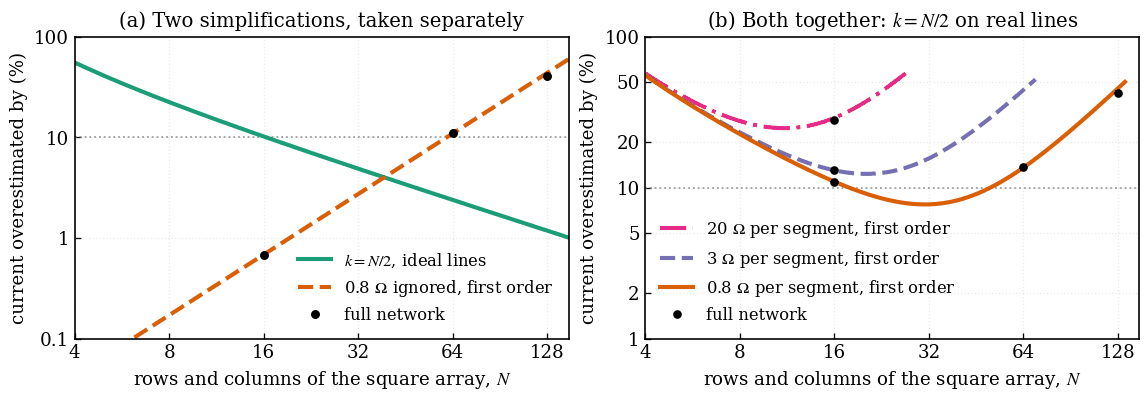

**Exercise.** In a square memory array of linear 10 kΩ cells with floating unselected lines, unwanted "sneak" current bypasses the selected cell. If all unselected cells conduct well, the current is $I=kVg_L$, with read voltage $V$, cell conductance $g_L$ and, for resistance-free lines, $k=(N-1)^2/(2N-1)$. A shortcut is $k=N/2$. The selected cell sits nearest the contacts.

1. With 0.8 Ω line segments, for which $N$ does the shortcut overestimate the current by at most 10 %?
2. With 3 Ω segments, does the shortcut ever meet this limit? For which $N$ does the exact $k$ meet it? To first order, the line error is proportional to segment resistance.

**Solution.**

1. In (b), the solid orange curve lies below the dotted line from $N\approx18$ to $N\approx50$. Panel (a) shows why there are two ends: the shortcut's own error shrinks with $N$, while the line error grows. Both are overestimates, so they cannot cancel.

2. The shortcut never does: the dashed blue curve stays above the dotted line. The exact $k$ leaves only the line error. In (a), this reaches 10 % near $N=60$ for 0.8 Ω and grows as $N^2$: fourfold $N$ raises it about sixteenfold. For 3 Ω the limit is therefore

$$N\approx60\sqrt{0.8/3}\approx31.$$

The exact $k$ serves from the smallest arrays up to about 31 × 31.